Passive reduction of a wire network with matched moments

A gate that drives a coupled bus sees a network with many internal nodes and few ports. The derivation below replaces the n internal unknowns by q new ones. It proves two properties of the smaller network: it is passive, and its port response has the same leading Taylor coefficients at zero frequency as the original.

1. Premises and conventions

The network obeys

G x + C dx/dt = B u,  y = Bᵀ x.  (1)

Here x holds n real unknowns, u holds the p currents injected into the ports, and y holds the p port voltages. The power entering the network is uᵀy. The matrices G and C are real and n × n, and B is real and n × p. The premises are:

(a) C is symmetric and non-negative: zᵀCz ≥ 0 for every real z.
(b) G + Gᵀ is non-negative. G itself need not be symmetric.
(c) G is invertible.

For a complex vector z = a + ib and a real symmetric matrix S, z†Sz = aᵀSa + bᵀSb, where † is the conjugate transpose. The inequalities in (a) and (b) therefore hold for complex vectors too.

With time dependence exp(st) and complex s, (1) gives y = Z(s)u with the impedance matrix

Z(s) = Bᵀ (G + sC)⁻¹ B.  (2)

2. Moments and the Krylov space

Put A = −G⁻¹C and X₀ = G⁻¹B. Then G + sC = G(I − sA), and for |s| ‖A‖ < 1 the geometric series gives

(G + sC)⁻¹B = X₀ + sX₁ + s²X₂ + …,  Xₖ = AᵏX₀.  (3)

The blocks Xₖ are n × p and obey the recursion

G X₀ = B,  G Xₖ = −C Xₖ₋₁ for k ≥ 1.  (4)

The block moments are the p × p coefficients of Z(s) = M₀ + sM₁ + s²M₂ + …, so

Mₖ = Bᵀ Xₖ.  (5)

Read the columns of X₀, X₁, X₂, … from left to right. Keep each column that is linearly independent of those already kept, and stop when q columns are kept. Their span is the order-q block Krylov space. It is assumed that q does not exceed the dimension spanned by the whole sequence.

At least q columns have been read by then, and each column read is either kept or a combination of kept ones. The space therefore contains the first q columns of the sequence. Let m = floor(q/p). Since mp ≤ q, it contains all columns of X₀, …, Xₘ₋₁.

3. The reduced network

Let V be a real n × q matrix whose columns form a basis of this space. Substitute x = V x̂ in (1) and multiply the first equation from the left by Vᵀ:

Ĝ x̂ + Ĉ dx̂/dt = B̂ u,  ŷ = B̂ᵀ x̂,  (6)

Ĝ = VᵀGV,  Ĉ = VᵀCV,  B̂ = VᵀB.  (7)

The reduced impedance is Ẑ(s) = B̂ᵀ(Ĝ + sĈ)⁻¹B̂. Another basis of the same space is VT with an invertible q × q matrix T. It gives

B̂ᵀT [Tᵀ(Ĝ + sĈ)T]⁻¹ TᵀB̂ = B̂ᵀ(Ĝ + sĈ)⁻¹B̂,

so Ẑ depends on the space and not on the basis. In particular, the columns of V may be rescaled.

One more premise is needed:

(d) Ĝ is invertible.

It does not follow from (a) to (c). Take G with rows (0, 1) and (−1, 0), C = I, and B = (0, 1)ᵀ. Then G + Gᵀ = 0 and G is invertible. The first Krylov vector is G⁻¹B = (−1, 0)ᵀ, and with V equal to this vector, VᵀGV = 0.

Premise (d) does follow when G + Gᵀ is positive definite. For real z ≠ 0 the vector Vz is non-zero, because the columns of V are independent, and

zᵀĜz = ½ (Vz)ᵀ(G + Gᵀ)(Vz) > 0.

Hence Ĝz ≠ 0.

4. Passivity

Congruence preserves the two inequalities. For every complex z,

z†Ĉz = (Vz)†C(Vz) ≥ 0,  z†(Ĝ + Ĝᵀ)z = (Vz)†(G + Gᵀ)(Vz) ≥ 0.  (8)

Ĉ is also symmetric, since C is.

Time domain. A p-port is passive if, starting from the zero state, the energy it has absorbed is non-negative at every later time. Multiply the first equation of (6) by x̂ᵀ. The right side becomes x̂ᵀB̂u = ŷᵀu. Because Ĉ is symmetric, x̂ᵀĈ dx̂/dt is the time derivative of ½x̂ᵀĈx̂. A scalar equals its transpose, so x̂ᵀĜx̂ = ½x̂ᵀ(Ĝ + Ĝᵀ)x̂. Thus

uᵀŷ = d/dt (½ x̂ᵀĈx̂) + ½ x̂ᵀ(Ĝ + Ĝᵀ)x̂.  (9)

Integrate from 0 to t with x̂(0) = 0:

∫₀ᵗ uᵀŷ dt′ = ½ x̂(t)ᵀĈx̂(t) + ½ ∫₀ᵗ x̂ᵀ(Ĝ + Ĝᵀ)x̂ dt′ ≥ 0.  (10)

Both terms are non-negative by (8). This holds for every differentiable solution of (6), so the reduced p-port is passive.

Frequency domain. The same premises make Ẑ positive real, which means three properties for Re s > 0.

First, Ẑ has no pole there. Suppose (Ĝ + sĈ)z = 0 with Re s > 0. Multiply by z† and add the complex conjugate:

z†(Ĝ + Ĝᵀ)z + 2 Re(s) z†Ĉz = 0.

Both terms are non-negative, so each is zero. For a non-negative symmetric matrix, z†Ĉz = 0 implies Ĉz = 0. The starting equation then reduces to Ĝz = 0, and (d) gives z = 0. So Ĝ + sĈ is invertible throughout Re s > 0.

Second, the matrices in (7) are real because V is real. Hence Ẑ(s*) = Ẑ(s)*.

Third, take any complex port vector w and set z = (Ĝ + sĈ)⁻¹B̂w. Then z†B̂w = z†(Ĝ + sĈ)z, and w†Ẑw = w†B̂ᵀz is its complex conjugate. Adding the two gives

w†(Ẑ + Ẑ†)w = z†[Ĝ + Ĝᵀ + 2 Re(s) Ĉ]z ≥ 0.  (11)

5. Moment matching

Define the reduced blocks by the recursion that corresponds to (4):

Ĝ X̂₀ = B̂,  Ĝ X̂ₖ = −Ĉ X̂ₖ₋₁,  M̂ₖ = B̂ᵀX̂ₖ.  (12)

By (d) these blocks exist and are unique, and M̂ₖ is the coefficient of sᵏ in Ẑ(s).

For k ≤ m − 1 the columns of Xₖ lie in the span of V, so Xₖ = V Yₖ for some q × p matrix Yₖ. Multiply (4) by Vᵀ. For k = 0,

VᵀGV Y₀ = VᵀB, that is Ĝ Y₀ = B̂, so Y₀ = X̂₀.

For 1 ≤ k ≤ m − 1, suppose Yₖ₋₁ = X̂ₖ₋₁. Then

Ĝ Yₖ = VᵀG Xₖ = −VᵀC Xₖ₋₁ = −Ĉ Yₖ₋₁ = −Ĉ X̂ₖ₋₁,

so Yₖ = X̂ₖ. By induction,

Xₖ = V X̂ₖ for k = 0, …, m − 1.  (13)

Multiplication by Bᵀ gives

Mₖ = BᵀV X̂ₖ = B̂ᵀX̂ₖ = M̂ₖ for k = 0, …, m − 1.  (14)

At least m = floor(q/p) block moments agree.

6. Twice as many moments when G is symmetric

Let G = Gᵀ, as in a network of resistors and capacitors written in node voltages. For i ≥ 1, (4) gives

XᵢᵀC Xⱼ = −XᵢᵀG Xⱼ₊₁ = −(G Xᵢ)ᵀXⱼ₊₁ = Xᵢ₋₁ᵀC Xⱼ₊₁.

Repeating this i times moves the whole index to the right:

XᵢᵀC Xⱼ = X₀ᵀC Xᵢ₊ⱼ = −X₀ᵀG Xᵢ₊ⱼ₊₁ = −BᵀXᵢ₊ⱼ₊₁ = −Mᵢ₊ⱼ₊₁.  (15)

Ĝ is symmetric too, so the same argument gives X̂ᵢᵀĈX̂ⱼ = −M̂ᵢ₊ⱼ₊₁. For i, j ≤ m − 1, (13) yields X̂ᵢᵀĈX̂ⱼ = XᵢᵀCXⱼ. The moments with index i + j + 1 therefore agree, and this index runs up to 2m − 1. Together with M₀, at least 2m block moments agree.

7. Illustration: three coupled bus lines

Consider a model of three parallel metal lines, numbered 1 to 3, with line 2 in the middle. Each line has 10 nodes, numbered from the driver end, joined by 9 resistors. The assumed parameters are:

resistance between neighbouring nodes: r = 50 Ω
driver resistance from node 1 of each line to its source: R = 200 Ω
capacitance from each node to ground: c = 1 fF
capacitance between facing nodes of adjacent lines: κ = 1.5 fF

The unknowns are the 30 node voltages. With all driver sources at zero,

xᵀGx = sum over lines of [v₁²/R + Σ (vⱼ₊₁ − vⱼ)²/r],
xᵀCx = Σ c v² + Σ κ (v − v′)²,

where v and v′ in the last sum are facing voltages. Both forms vanish only for x = 0, so G and C are symmetric and positive definite. Premises (a) to (d) hold.

Port 1 is node 1 of line 1, the aggressor. Port 2 is node 10 of line 2, the victim. With p = 2 and q = 4, m = 2. The columns of V are those of X₀ and X₁, up to a scale factor, and section 6 guarantees that M₀ to M₃ agree.

Let the source of driver 1 step from 0 to U at t = 0 while the other sources stay at zero. A source U behind R is equivalent to a current U/R into port 1 with R connected to ground. The transform of the victim voltage v(t) is therefore Z₂₁(s)U/(Rs). Write

Z₂₁(s)/R = h₀ + h₁s + h₂s² + h₃s³ + …

A steady current into line 1 produces no voltage on line 2, since G does not connect the lines. Hence h₀ = 0. If (G + sC)z = 0 with z ≠ 0, then s = −z†Gz/z†Cz < 0. All poles are thus negative, v(t) decays exponentially, and expanding exp(−st) under the integral gives

∫v dt = U h₁,  ∫t v dt = −U h₂,  ∫t² v dt = 2U h₃.

The noise pulse therefore has area U h₁, mean time t̄ = −h₂/h₁, and rms width w = √(2h₃/h₁ − t̄²). All three depend on matched moments.

The area can be checked by hand. A unit steady current into port 1 raises every node of line 1 to R. A unit steady current into port 2 raises node j of line 2 to R + (j − 1)r. Equation (15) with i = j = 0, and the entry −κ of C between facing nodes, give

h₁ = κ Σⱼ [R + (j − 1)r] = κ(10R + 45r) = 6.375 ps.

The two networks give:

Quantity | 30 unknowns | 4 unknowns
area/U (ps) | 6.375 | 6.375
mean time (ps) | 23.8 | 23.8
rms width (ps) | 20.1 | 20.1

The first coefficient beyond the guarantee, h₄, differs by a relative amount of 5.4 × 10⁻⁵.

The poles of the reduced network are s = −1/τ, with time constants τ of 19.7, 8.57, 2.57 and 0.419 ps. The smallest eigenvalues of Ĝ + Ĝᵀ and Ĉ are positive, so (10) applies. For this model bus, the passive network with 4 unknowns reproduces the area, mean time and rms width of the crosstalk pulse of the network with 30.

How closely does the reduced network follow the crosstalk pulse itself, and not only its moments? The figure shows v/U against time on a logarithmic axis for r = 50 Ω, R = 200 Ω, c = 1 fF and κ = 1.5 fF, with the full network, the reduced one with q = 4, and a smaller one with q = 2, whose V has only the columns of X₀. With 4 unknowns the curve dips briefly below zero at the start but then follows the full pulse closely through its peak and decay, whereas with 2 unknowns the peak is too high.

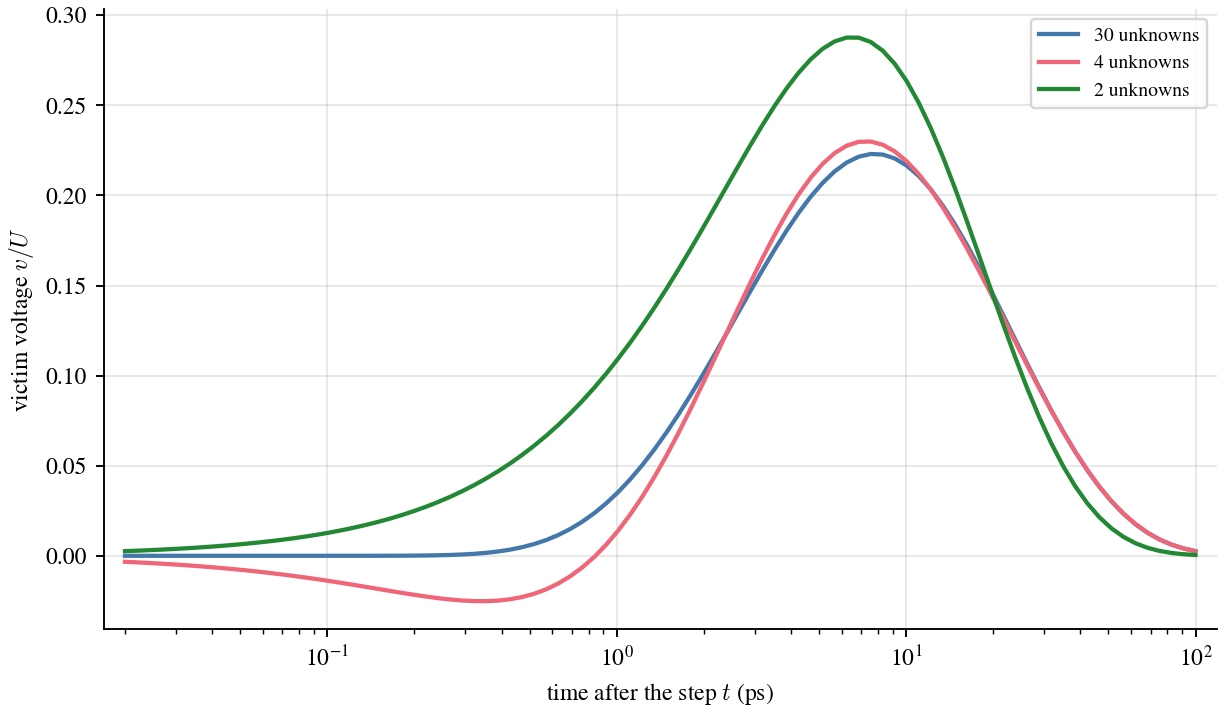

